\appendix
\section{Resolution bound for deliberate dose patterning}

\subsection{Model and conventions}

Stripes of different As$^+$ dose are written on one wafer by varying the dwell of a scanned beam. The coordinate $x$ lies in the wafer surface and runs across the stripes; $y$ runs along them. Dose means the number of ions that arrive per unit area of wafer surface. The wanted pattern is
\begin{equation}
D(x)=D_0\,[1+m\cos(kx)],\qquad k=\frac{2\pi}{L},\qquad 0\le m\le 1,
\label{eq:target}
\end{equation}
with mean dose $D_0$, modulation $m$ and period $L$. The ratio of the highest to the lowest dose is $(1+m)/(1-m)$.

The beam profile across the stripes is a Gaussian of standard deviation $s$, measured on the wafer surface and normalised to unit area:
\begin{equation}
g(v)=\frac{1}{\sqrt{2\pi}\,s}\,\exp\!\left(-\frac{v^2}{2s^2}\right).
\label{eq:beam}
\end{equation}
A fast sweep along $y$ spreads the ions evenly over a length $H$ that covers the wafer. A slow motion carries the beam centre $u$ along $x$. Let $\tau(u)$ be the dwell time per unit length of $u$, summed over all passes. A beam of singly charged ions with current $I$ delivers $I/e$ ions per unit time, so the dose is
\begin{equation}
D(x)=\int_{-\infty}^{\infty} g(x-u)\,T(u)\,du,\qquad T(u)=\frac{I\,\tau(u)}{eH}.
\label{eq:conv}
\end{equation}
The quantity $T$ is the dwell expressed as a dose. A dwell time cannot be negative, hence $T(u)\ge 0$. The beam shape and current are constant during the scan, and $T$ has the period $L$ of the pattern.

\subsection{The bound}

The Fourier transform of the beam profile follows by completing the square,
\begin{equation}
-\frac{v^2}{2s^2}-ikv=-\frac{(v+iks^2)^2}{2s^2}-\frac{k^2s^2}{2}.
\label{eq:square}
\end{equation}
The first term on the right integrates to the same value as the unshifted Gaussian, so
\begin{equation}
\int_{-\infty}^{\infty} g(v)\,e^{-ikv}\,dv=e^{-k^2s^2/2}\equiv q .
\label{eq:q}
\end{equation}
Write $T(u)=\sum_n b_n e^{inku}$ and $D(x)=\sum_n a_n e^{inkx}$. Equation~\eqref{eq:conv} then gives
\begin{equation}
a_n=e^{-n^2k^2s^2/2}\,b_n=q^{\,n^2}b_n .
\label{eq:harmonics}
\end{equation}
No factor $q^{\,n^2}$ vanishes, so the dose fixes every $b_n$. For the pattern~\eqref{eq:target} the nonzero coefficients are $a_0=D_0$ and $a_{\pm1}=mD_0/2$. The required dwell is therefore unique:
\begin{equation}
T(u)=D_0\,[1+M\cos(ku)],\qquad M=\frac{m}{q}=m\,e^{k^2s^2/2}.
\label{eq:dwell}
\end{equation}
Its minimum is $D_0(1-M)$. This is nonnegative if and only if $M\le1$, which gives the bound
\begin{equation}
m\le m_{\max}=q=e^{-k^2s^2/2}.
\label{eq:bound}
\end{equation}
The largest dose ratio of a pure cosine pattern is then
\begin{equation}
\frac{1+q}{1-q}=\coth\!\left(\frac{k^2s^2}{4}\right).
\label{eq:ratio}
\end{equation}
Solving Eq.~\eqref{eq:bound} for the period at a wanted $m$, with $0<m<1$, gives
\begin{equation}
L\ge L_{\min}=\pi s\,\sqrt{\frac{2}{\ln(1/m)}} .
\label{eq:lmin}
\end{equation}

The derivation uses a pattern that fills the whole line. On a wafer, the dwell~\eqref{eq:dwell} is continued a distance $d$ past each edge and then cut off. Since $T\le2D_0$, the dose missing at any point of the wafer is at most $2D_0\,\mathrm{erfc}[d/(\sqrt2\,s)]$.

\subsection{The question}

The reference case is a model implanter with an assumed beam standard deviation $s=$ 10 mm. The stripes have the period $L=$ 60 mm, the mean dose is $D_0=$ 10¹⁵ cm$^{-2}$, and the wanted modulation is $m=$ 0.5. The doses on the wafer then run from 5.0 × 10¹⁴ to 1.5 × 10¹⁵ cm$^{-2}$.

Here $ks=$ 1.05 and $m_{\max}=$ 0.578, which corresponds to a largest dose ratio of 3.74. The wanted pattern needs a dwell modulation $M=$ 0.865, which is below 1, so it can be made. The shortest period that admits it is $L_{\min}=$ 53.4 mm. With the scan continued $d=$ 40 mm past the edges, the missing dose is at most 1.3 × 10⁻⁴ of $D_0$.

\emph{Question.} One condition is changed at a time. In which direction, and by how much, does the largest modulation respond, and can the wanted pattern still be made, if
\begin{enumerate}
\item the beam becomes 20\% wider;
\item the stripe period is halved;
\item the wafer is tilted by 30$^\circ$, about an axis along the stripes or about one across them;
\item the mean dose or the beam current is doubled, without and with a limit on the scan speed;
\item the dose need not be a pure cosine?
\end{enumerate}

\subsection{A wider beam}

\emph{Reasoning.} A wider beam averages over a larger part of each period. It fills the troughs and lowers the crests, so $m_{\max}$ must fall. The size follows from the logarithmic slope of Eq.~\eqref{eq:bound},
\begin{equation}
\frac{d\ln m_{\max}}{d\ln s}=-k^2s^2 .
\label{eq:slope}
\end{equation}
For a relative widening $\delta$, the first-order estimate is a factor $\exp(-k^2s^2\delta)$, here 0.803. The full exponent contains $(1+\delta)^2-1=2\delta+\delta^2$ in place of $2\delta$, so the true fall is somewhat larger than this estimate.

\emph{Calculation.} Replacing $s$ by $(1+\delta)s$ gives $m_{\max}=$ 0.454, a factor 0.786 of the reference value. This lies below the wanted $m$. The required dwell modulation rises to 1.10, which exceeds 1, and the pattern can no longer be made. The widest beam that still admits it has $s=$ 11.2 mm.

A different response results if the beam widens while the dwell programme stays as it was. The programme then still has the old $M$, which is allowed, but the blur is stronger. The modulation on the wafer becomes
\begin{equation}
m'=M\,e^{-k^2s^2(1+\delta)^2/2}=m\,e^{-k^2s^2(2\delta+\delta^2)/2}.
\label{eq:frozen}
\end{equation}
Its value is 0.393. The dose ratio falls from 3 to 2.29, while the mean dose is unchanged because $a_0=b_0$ for every beam width. A measurement of the mean dose alone therefore does not reveal this error.

\subsection{A shorter period}

\emph{Reasoning.} Halving $L$ doubles $k$. The beam now covers twice as large a fraction of a period, and $m_{\max}$ must fall. The exponent in Eq.~\eqref{eq:bound} is quadratic in $k$, so it grows fourfold:
\begin{equation}
m_{\max}(L/2)=[m_{\max}(L)]^4 .
\label{eq:fourth}
\end{equation}

\emph{Calculation.} The new limit is 0.112, and the largest dose ratio is 1.25. The wanted modulation would need $M=$ 4.48, so the dwell would have to be negative around each trough.

Both changes act through the product $ks$. If the beam width is halved together with the period, $ks$ and therefore $m_{\max}$ return to their reference values. In the same way, a beam that is wider by the factor $1+\delta$ is compensated by a period that is longer by the same factor, at the cost of fewer stripes per wafer.

The curves of $m_{\max}$ against $L$ cross the wanted modulation $m=$ 0.5 at longer periods for wider beams: at 26.7 mm for $s=$ 5 mm, at 53.4 mm for $s=$ 10 mm and at 64.0 mm for $s=$ 12 mm. They are drawn from Eq.~\eqref{eq:bound} for a pure cosine pattern at normal incidence, with $s$ held fixed along each curve and no limit on the scan speed. At the reference period of 60 mm, the widest of the three beams lies below the wanted value and the other two lie above it.

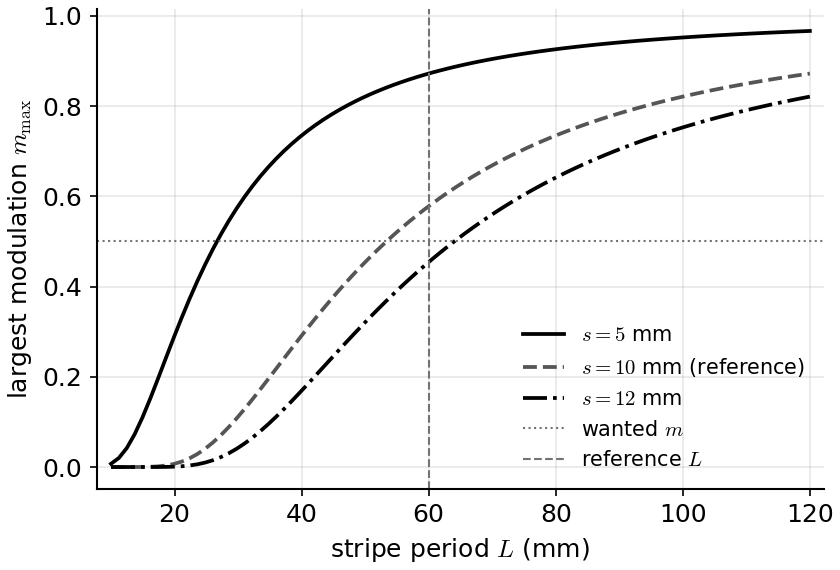

\subsection{A tilted wafer}

The beam is taken as parallel, with a width that does not change along its path. The reference case has normal incidence, and $D_0$ is held fixed on the wafer surface.

\emph{Reasoning.} A tilt $\theta$ about an axis along the stripes stretches the beam footprint across them. A distance $v$ on the surface corresponds to $v\cos\theta$ in the beam cross-section, so $s$ is replaced by $s/\cos\theta$ and $m_{\max}$ falls. A tilt about an axis across the stripes stretches the footprint along them. The pattern does not vary in that direction, so $m_{\max}$ stays the same.

\emph{Calculation.} For the first axis,
\begin{equation}
m_{\max}(\theta)=\exp\!\left(-\frac{k^2s^2}{2\cos^2\theta}\right)=q^{\,1/\cos^2\theta}.
\label{eq:tilt}
\end{equation}
At 30$^\circ$ this equals 0.481, which is below the wanted $m$. By Eq.~\eqref{eq:lmin}, with $s/\cos\theta$ for $s$, the pattern remains possible as long as $\cos\theta\ge L_{\min}/L$, that is up to a tilt of 27.2$^\circ$. For the second axis the limit remains 0.578. If the process admits either direction of tilt, turning the stripe direction by a right angle relative to the tilt axis restores the full range of doses.

\subsection{A higher dose or a higher current}

\emph{Reasoning without a speed limit.} Neither $D_0$ nor $I$ appears in Eq.~\eqref{eq:bound}. Doubling $D_0$ doubles the dwell at every position and leaves its relative modulation unchanged. Doubling $I$ halves the dwell time, again at every position. The response of $m_{\max}$ is zero in both cases, provided that $s$ stays fixed.

\emph{Calculation.} The time spent per stripe period is
\begin{equation}
t_L=\int_0^L\tau(u)\,du=\frac{eHLD_0}{I},
\label{eq:time}
\end{equation}
since the cosine averages to zero. With $H=$ 400 mm and $I=$ 1 mA this is 38.5 s. It doubles with $D_0$ and halves when $I$ doubles, while $m_{\max}$ remains 0.578.

\emph{Reasoning with a speed limit.} Let the scan consist of $N$ equal passes, with the beam on throughout and a slow speed of at most $v_{\max}$. The speed may change freely with position below this limit. Every point then receives at least the dwell time $N/v_{\max}$ per unit length, so $T$ has a floor above zero. As a fraction of the mean dose, the floor is
\begin{equation}
f=\frac{NI}{eHv_{\max}D_0}.
\label{eq:floor}
\end{equation}
The troughs cannot be made as deep as before, and $m_{\max}$ falls. A higher mean dose at the same $N$ makes the floor relatively lower and must raise the limit. A higher current must lower it.

\emph{Calculation.} The condition $D_0(1-m/q)\ge fD_0$ gives, for $f\le1$,
\begin{equation}
m\le(1-f)\,e^{-k^2s^2/2}.
\label{eq:speedbound}
\end{equation}
For $N=$ 20 passes and an assumed $v_{\max}=$ 200 mm/s, $f=$ 0.156 and the limit is 0.488. The wanted pattern is just out of reach at the reference dose, as 0.488 is less than 0.5. Doubling $D_0$ halves $f$ and raises the limit by $qf/2$ to 0.533, so the pattern becomes possible. Doubling $I$ at the reference dose doubles $f$ and lowers the limit by $qf$ to 0.398. Halving the number of passes has the same effect on the limit as doubling the dose.

\subsection{A pattern that need not be a cosine}

\emph{Reasoning.} The bound~\eqref{eq:bound} rests on the absence of higher harmonics. If these are admitted, the dwell can be concentrated more strongly than a raised cosine allows, and the fundamental can grow. For any nonnegative $T$, the mean of $T e^{-iku}$ cannot exceed the mean of $T$ in magnitude, so $|b_1|\le b_0$. With Eq.~\eqref{eq:harmonics}, the relative cosine amplitude of the fundamental obeys
\begin{equation}
\frac{2|a_1|}{a_0}\le 2\,e^{-k^2s^2/2}.
\label{eq:double}
\end{equation}
The limit on the fundamental thus doubles.

\emph{Calculation.} Equality is reached when the beam rests on one line per period and is blanked while it moves between lines. Then $T(u)=D_0L\sum_p\delta(u-pL)$ with integer $p$, all $b_n$ equal $D_0$, and
\begin{equation}
D(x)=D_0\left[1+2\sum_{n=1}^{\infty}q^{\,n^2}\cos(nkx)\right].
\label{eq:lines}
\end{equation}
In the reference case the fundamental has the relative amplitude 1.16, and the second harmonic has 0.223. The dose runs from 0.0532$\,D_0$ midway between the lines to 2.39$\,D_0$ on them. The ratio of these doses is 45.0, against 3.74 for the strongest pure cosine. A dose test that needs widely different doses therefore gains from the line dwell, but the dose at each position must be taken from Eq.~\eqref{eq:lines} and not from a cosine.

\subsection{Summary of the responses}

The table collects the cases with a pure cosine pattern and no speed limit. The last column is the dwell modulation $M$ needed for the wanted $m$; the pattern is possible when $M\le1$.

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $m_{\max}$ & Largest dose ratio & $M$ \\
\hline
Reference & 0.578 & 3.74 & 0.865 \\
Beam 20\% wider & 0.454 & 2.66 & 1.10 \\
Period halved & 0.112 & 1.25 & 4.48 \\
Tilt about axis along stripes & 0.481 & 2.86 & 1.04 \\
Tilt about axis across stripes & 0.578 & 3.74 & 0.865 \\
$D_0$ or $I$ doubled & 0.578 & 3.74 & 0.865 \\
\hline
\end{tabular}
\end{center}

The first three changes act through the ratio of footprint width to period, and each lowers the limit. The last two leave that ratio, and hence the limit, unchanged.